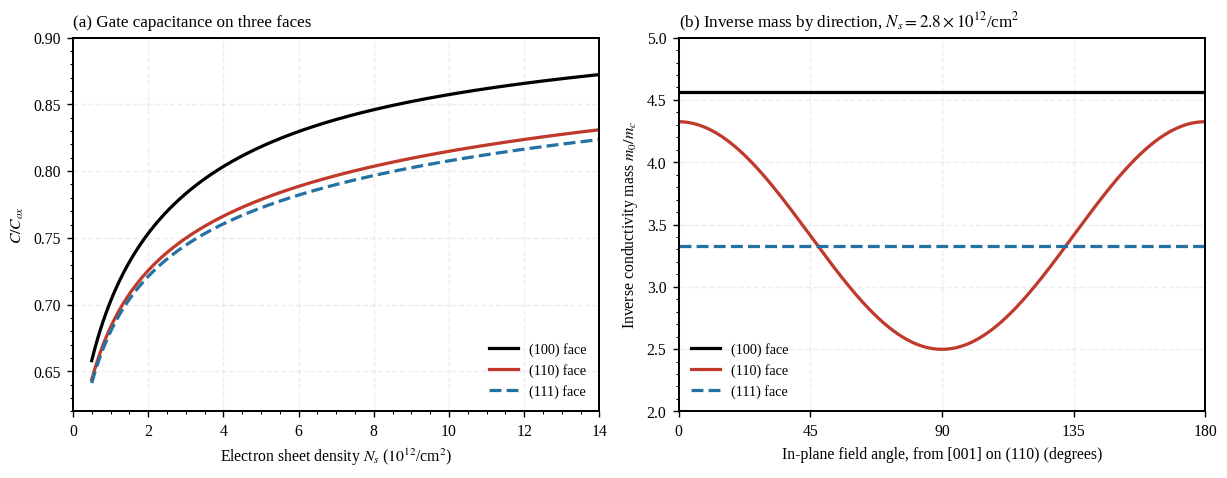

Suppose a silicon transistor arrives with its paperwork lost. Its gate capacitance lies well below that of a (100) device, and we have two candidates: the surface is (110), or it is (111). Let's plan the measurement that decides.

Start on the left, at a density of 10 on the axis. Red and dashed blue differ by about 0.007. These curves come from a triangular-well model at 300 K with 23 Å of oxide, where the capacitance falls because the electrons sit some way below the surface. Convert the gap into oxide thickness:

$$23\ \text{Å}\times\left(\frac{1}{0.808}-\frac{1}{0.815}\right)\approx 0.24\ \text{Å}.$$

We would need to know the oxide to better than a quarter of an ångström. The model also leaves out the density-of-states term in the capacitance, so I wouldn't assign a face from so small a gap.

Now the right panel. Mobility along the field is $e\tau/m_c$, with $\tau$ the scattering time and $m_c$ the conductivity mass, so at equal $\tau$ the vertical axis is proportional to it. Find where red crosses dashed blue: with the field at that angle, both faces respond alike. Averaging over all directions hardly helps either. Take the midpoint between the red crest and the red trough, and see how close it lies to the dashed line.

So we need the variation with angle. How many channels? Two perpendicular ones can fail. We don't know where [001] points, and if the pair happens to sit at 45° and 135°, red gives the same value twice.

Cut three long bars, 60° apart. A long bar fixes the direction of the current, not of the field, so compare resistances. On (110), at equal $\tau$, resistance follows a cosine of $2\theta$, with $\theta$ the bar's angle from [001]. Its extremes are the reciprocals of the red crest and trough, 0.23 and 0.40; half their difference is the amplitude $A$. Steps of 60° in $\theta$ are 120° in $2\theta$, and three cosines spaced like that always spread by at least $1.5A$. That is about 0.13, or 40 % of the mean, however the wafer was turned.

For (111), the prediction is no spread at all, whatever the masses or the scattering: threefold symmetry forces it. Strain or a miscut would break that symmetry, so check for both.

The protocol, then: three four-probe bars on one wafer, identical geometry, all held at $N_s = 2.8\times10^{12}$/cm². A spread near 40 % or above, with strain and miscut excluded, rules out (111).

Equal resistances need a second look. The two valley groups on (110) conduct best in perpendicular directions, and a threefold difference in $\tau$ between them could cancel the anisotropy. So repeat at several densities. The groups' shares shift with $N_s$, so the cancellation would need retuning each time; on (111), equality simply persists.

A run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
